# Regret bound for Gaussian-process upper-confidence recipe search

A recipe search spends wafers on recipes that are not the best one. The sum of these shortfalls is the regret. For a search that ranks recipes by predicted mean plus a multiple of the predicted standard deviation, the regret is bounded from above, with at least a chosen probability, in terms of the numbers of recipes and runs, the noise and the information that the runs can carry.

## 1. Premises and conventions

1. **Recipes.** $D$ is a finite set of $n=|D|$ recipes. A recipe may be run repeatedly.
2. **Prior.** The unknown response $f$ on $D$ is a draw from a Gaussian process with mean zero and known covariance $k(x,x')$, with $k(x,x)\le 1$. A known nonzero mean that is the same for all recipes is subtracted beforehand, which leaves the differences between recipes unchanged.
3. **Measurements.** Run $t$ with recipe $x_t$ returns $y_t=f(x_t)+\varepsilon_t$. The $\varepsilon_t$ are independent of each other and of $f$, and normal with mean zero and known variance $v>0$.
4. **Goal.** Large $f$ is good. With $x^*$ a maximiser of $f$ on $D$, the regret of run $t$ is $r_t=f(x^*)-f(x_t)\ge 0$, and $R_T=\sum_{t=1}^T r_t$.

Logarithms are natural, and $I_t$ is the $t\times t$ identity matrix. Let $K_{t-1}$ be the covariance matrix of $f$ at $x_1,\dots,x_{t-1}$, let $k_{t-1}(x)$ be the column of covariances between these values and $f(x)$, and let $y$ be the column of the first $t-1$ readings. The posterior mean and variance are

$$\mu_{t-1}(x)=k_{t-1}(x)^{\mathsf T}(K_{t-1}+vI_{t-1})^{-1}y,$$

$$\sigma_{t-1}^2(x)=k(x,x)-k_{t-1}(x)^{\mathsf T}(K_{t-1}+vI_{t-1})^{-1}k_{t-1}(x),$$

with $\mu_0=0$ and $\sigma_0^2(x)=k(x,x)$.

**Search rule.** Fix $0<\delta<1$ and set

$$\beta_t=2\ln\frac{n\,t^2\pi^2}{6\delta}.$$

Run $t$ uses a recipe $x_t$ that maximises $\mu_{t-1}(x)+\sqrt{\beta_t}\,\sigma_{t-1}(x)$ over $D$, with ties broken by a fixed order. Since $n\pi^2/(6\delta)>1$, every $\beta_t$ is positive, and $\beta_t$ increases with $t$.

**Information gain.** For a fixed sequence $A$ of $T$ recipes, repeats allowed, let $K_A$ be its covariance matrix. The readings have covariance $K_A+vI_T$, and given $f$ they have covariance $vI_T$. The difference of the two Gaussian entropies is the information that the readings carry about $f$:

$$G(A)=\tfrac12\ln\det\!\left(I_T+K_A/v\right),\qquad \gamma_T=\max_{A}G(A).$$

**Result.** With probability at least $1-\delta$, for all $T\ge1$ together,

$$R_T\le\sqrt{\frac{8\,T\,\beta_T\,\gamma_T}{\ln(1+1/v)}}.$$

## 2. Confidence bands that hold for all runs

**The posterior under adaptive choice.** Each $x_s$ is a function of the readings before run $s$. For given readings, the likelihood of $f$ is therefore the product of the normal densities of $y_s$ about $f(x_s)$, the same function of $f$ as for recipes fixed in advance. So, given the first $t-1$ readings, $f(x)$ is normal with mean $\mu_{t-1}(x)$ and variance $\sigma_{t-1}^2(x)$.

**Tail of a normal variable.** Let $Z$ be standard normal and $c\ge0$. Substituting $z=c+s$ gives

$$P(|Z|>c)=2\int_0^\infty\frac{e^{-(c+s)^2/2}}{\sqrt{2\pi}}\,ds
=2e^{-c^2/2}\int_0^\infty e^{-cs}\frac{e^{-s^2/2}}{\sqrt{2\pi}}\,ds\le e^{-c^2/2}.$$

The last step uses $e^{-cs}\le1$ and the value $1/2$ of the remaining integral.

**Union over recipes and runs.** Put $c=\sqrt{\beta_t}$. For each $x$ and $t$, the event $|f(x)-\mu_{t-1}(x)|>\sqrt{\beta_t}\,\sigma_{t-1}(x)$ has conditional probability at most $e^{-\beta_t/2}$. If $\sigma_{t-1}(x)=0$, then $f(x)=\mu_{t-1}(x)$ with probability one and the statement holds too. Averaging over the readings keeps the bound. The probability that any band fails is at most

$$\sum_{t=1}^\infty n\,e^{-\beta_t/2}=\sum_{t=1}^\infty\frac{6\delta}{\pi^2t^2}=\delta,$$

because $\sum_t 1/t^2=\pi^2/6$. Hence, with probability at least $1-\delta$,

$$|f(x)-\mu_{t-1}(x)|\le\sqrt{\beta_t}\,\sigma_{t-1}(x)\quad\text{for all }x\in D,\ t\ge1.$$

Call this event $E$. The rest of the proof takes place on $E$ and contains no further randomness.

## 3. Regret of one run

On $E$, the upper band at $x^*$, the search rule and the lower band at $x_t$ give in turn

$$\begin{aligned}
f(x^*)&\le\mu_{t-1}(x^*)+\sqrt{\beta_t}\,\sigma_{t-1}(x^*)\\
&\le\mu_{t-1}(x_t)+\sqrt{\beta_t}\,\sigma_{t-1}(x_t)\\
&\le f(x_t)+2\sqrt{\beta_t}\,\sigma_{t-1}(x_t).
\end{aligned}$$

Therefore $r_t\le2\sqrt{\beta_t}\,\sigma_{t-1}(x_t)$. A run with large regret must have used a recipe whose response was still uncertain.

## 4. Uncertainty converted into information

**Determinant as a product.** Split off the last row and column of $I_t+K_t/v$. The Schur complement gives

$$\frac{\det(I_t+K_t/v)}{\det(I_{t-1}+K_{t-1}/v)}
=1+\frac{k(x_t,x_t)}{v}-\frac{k_{t-1}^{\mathsf T}}{v}\left(I_{t-1}+\frac{K_{t-1}}{v}\right)^{-1}\frac{k_{t-1}}{v},$$

where $k_{t-1}$ is taken at $x_t$. Since $(I_{t-1}+K_{t-1}/v)^{-1}=v(K_{t-1}+vI_{t-1})^{-1}$, the right side equals $1+\sigma_{t-1}^2(x_t)/v$. Multiplying over the runs and taking half the logarithm,

$$\frac12\sum_{t=1}^T\ln\!\left(1+\frac{\sigma_{t-1}^2(x_t)}{v}\right)=G(x_1,\dots,x_T)\le\gamma_T.$$

This is an identity for the sequence that was actually run, so it covers adaptive choices.

**From logarithm to variance.** Let $s=\sigma_{t-1}^2(x_t)$. The term subtracted from the prior variance is nonnegative, so $0\le s\le k(x_t,x_t)\le1$. The function $\ln(1+s/v)$ has second derivative $-1/(v+s)^2<0$ and is concave. On $[0,1]$ it lies on or above its chord:

$$\ln(1+s/v)\ge s\,\ln(1+1/v),\qquad\text{so}\qquad s\le\frac{\ln(1+s/v)}{\ln(1+1/v)}.$$

## 5. Summation

Square the bound of Section 3, use $\beta_t\le\beta_T$, and insert the two results of Section 4:

$$\sum_{t=1}^T r_t^2\le4\beta_T\sum_{t=1}^T\sigma_{t-1}^2(x_t)
\le\frac{4\beta_T}{\ln(1+1/v)}\sum_{t=1}^T\ln\!\left(1+\frac{\sigma_{t-1}^2(x_t)}{v}\right)
\le\frac{8\beta_T\gamma_T}{\ln(1+1/v)}.$$

The Cauchy–Schwarz inequality gives $R_T^2\le T\sum_t r_t^2$. Taking the square root yields the stated result. Event $E$ does not depend on $T$, so the bound holds for all $T$ together. $\blacksquare$

**Check on the factor 8.** Let the recipes be uncorrelated with unit prior variance, and let $T\le n$. Each term of $G$ is at most $\tfrac12\ln(1+1/v)$, and distinct recipes attain this value, so $\gamma_T=\tfrac T2\ln(1+1/v)$. The result becomes $R_T\le2T\sqrt{\beta_T}$. This equals $T$ times the one-run bound $2\sqrt{\beta_T}\,\sigma$ with $\sigma=1$.

**Average regret tends to zero.** Let recipe $i$ occur $N_i$ times in $A$, let $N$ be the diagonal matrix of these counts, and let $K_D$ be the covariance matrix on all of $D$. The identity $\det(I+PQ)=\det(I+QP)$ turns the $T\times T$ determinant into $\det(I_n+N^{1/2}K_DN^{1/2}/v)$. The trace of $N^{1/2}K_DN^{1/2}$ is at most $T$. The inequality of arithmetic and geometric means, applied to the eigenvalues, gives

$$\gamma_T\le\frac n2\ln\!\left(1+\frac{T}{nv}\right).$$

Both $\beta_T$ and this bound grow logarithmically in $T$, so $R_T/T\to0$ on $E$. Moreover, the smallest of $r_1,\dots,r_T$ is at most their average. At least one recipe among those run is therefore within $R_T/T$ of the best.

## 6. A computable bound on the information gain for a Matérn kernel

The maximum in $\gamma_T$ runs over all sequences of length $T$. An upper bound avoids this search. Let the recipes lie on a line with coordinate $x$, and take the Matérn covariance of smoothness $5/2$ and unit variance,

$$k(r)=\left(1+ar+\frac{a^2r^2}{3}\right)e^{-ar},\qquad a=\frac{\sqrt5}{\ell},\quad r=|x-x'|,$$

with correlation length $\ell$. Its derivative is $k'(r)=-\tfrac{a^2r}{3}(1+ar)e^{-ar}\le0$, so correlation falls with distance.

Choose $m$ reference recipes $Z$ such that every recipe in $D$ lies within distance $h$ of one of them. Imagine one extra reading at each reference recipe, with noise variance $u>0$. These readings serve the proof and cost no wafers.

The information in the extra readings and the readings of $A$ together can be split in two orders, by the Schur step of Section 4 with the appropriate noise variance in each term:

- With $A$ first, the total is $G(A)$ plus nonnegative terms.
- With $Z$ first, the total is $\tfrac12\ln\det(I_m+K_Z/u)$ plus $\tfrac12\sum_t\ln(1+s_t/v)$, where $s_t$ is the variance of $f(x_t)$ given the extra readings and the earlier readings of $A$.

A further reading lowers a Gaussian posterior variance by a squared covariance divided by a positive variance, so it never raises it. Hence $s_t$ is at most the variance given the nearest reference reading alone, which is $1-k(r)^2/(1+u)$ with $r\le h$. Since $k$ is positive and decreasing,

$$s_t\le\bar s=1-\frac{k(h)^2}{1+u}.$$

Comparing the two orders and maximising over $A$,

$$\gamma_T\le\gamma_T^{+}=\frac12\ln\det\!\left(I_m+\frac{K_Z}{u}\right)+\frac T2\ln\!\left(1+\frac{\bar s}{v}\right).$$

Any particular sequence gives a lower bound. If $m$ divides $T$ and each reference recipe is run $T/m$ times, the determinant identity of Section 5 gives

$$\gamma_T\ge\gamma_T^{-}=\frac12\ln\det\!\left(I_m+\frac{T}{mv}K_Z\right).$$

## 7. Illustration: slurry blends for chemical-mechanical planarisation

A model search has 500 candidate slurries, blended from two stock slurries. Blend $i$ has the fraction $x_i=i/(n-1)$ of the second stock, with $i=0,\dots,n-1$. The response is the film thickness removed in a fixed polishing time, minus its known prior mean, which is taken to be the same for all blends, and more removal is better. One unit of $f$ stands for the prior standard deviation $S$ of this thickness.

| Quantity | Value | Status |
|---|---|---|
| Candidate blends $n$ | 500 | given |
| Polishing runs $T$ | 400 | given |
| Failure probability $\delta$ | 0.1 | given |
| Reference blends $m$ | 25 | given |
| Noise variance $v$, in units of $S^2$ | 0.1 | assumed |
| Correlation length $\ell$ in $x$ | 1 | assumed |
| Prior standard deviation $S$ | 20 nm | assumed |
| Auxiliary variance $u$ | 0.002 | assumed |

**Reference blends.** Divide the candidates into 25 consecutive blocks of 20. In each block the reference is the blend 10 steps above the first one. No blend is farther than this many steps from its reference, so $h=$ 0.0200.

**Confidence factor.** The definition gives $\beta_T=$ 42.0, so the band half-width at the last run is 6.48 posterior standard deviations.

**Information gain.** The residual variance bound is $\bar s=$ 0.00266. The two bounds of Section 6 are $\gamma_T^{-}=$ 10.1 and $\gamma_T^{+}=$ 18.1, so $\gamma_T$ lies between them.

**Regret.** Inserting $\gamma_T^{+}$ into the result gives, with probability at least 0.90,

$$R_T\le\sqrt{\frac{8T\beta_T\gamma_T^{+}}{\ln(1+1/v)}},$$

which equals 1010 units of $S$. Divided by the 400 runs, the average regret is at most 2.52 units, or 50.3 nm of removed thickness per run. At least one of the blends that were run is therefore within 50.3 nm of the best candidate.

**Comparison.** On the same event $E$, the bands before the first run give $|f(x)|\le\sqrt{\beta_1}$ for every blend. Any choice of blends thus has a regret of at most $2\sqrt{\beta_1}$ per run, which is 170 nm. The search bound is smaller. Inserting $\gamma_T^{-}$ instead of $\gamma_T^{+}$ gives 37.5 nm per run. Even with the exact $\gamma_T$, the theorem could not certify an average regret below this value for the model.

The bound on the average regret per run is plotted against the number of runs $T$, with $n=$ 500, $\delta=$ 0.1, $m=$ 25, $v=$ 0.1, $\ell=$ 1, $S=$ 20 nm and $u=$ 0.002 held fixed. Both search curves fall as runs are added and stay below the level that holds for any choice of blends. Where $m$ divides $T$, the bound with the exact $\gamma_T$ lies between the two curves.

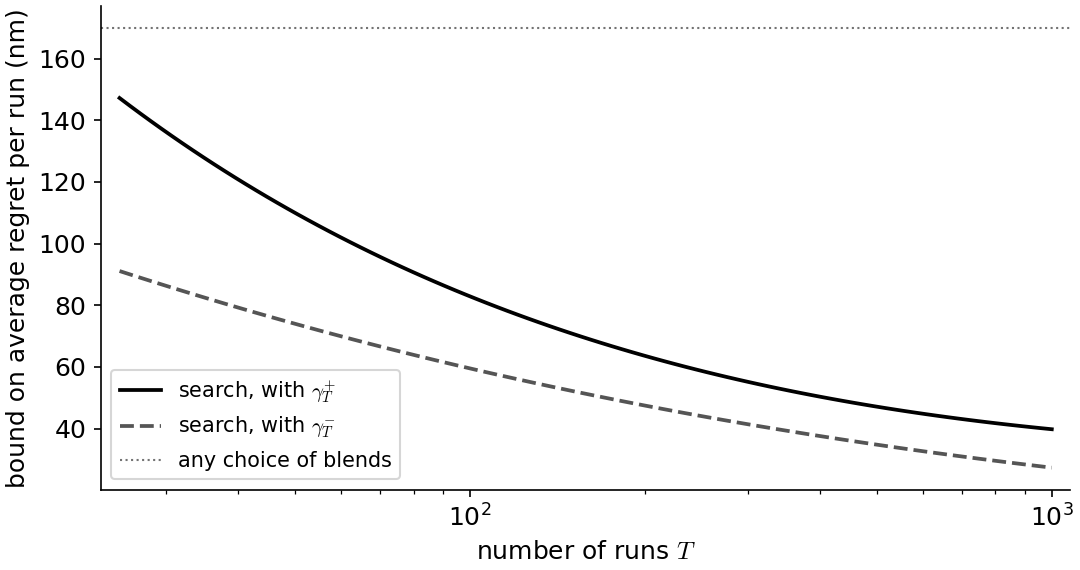

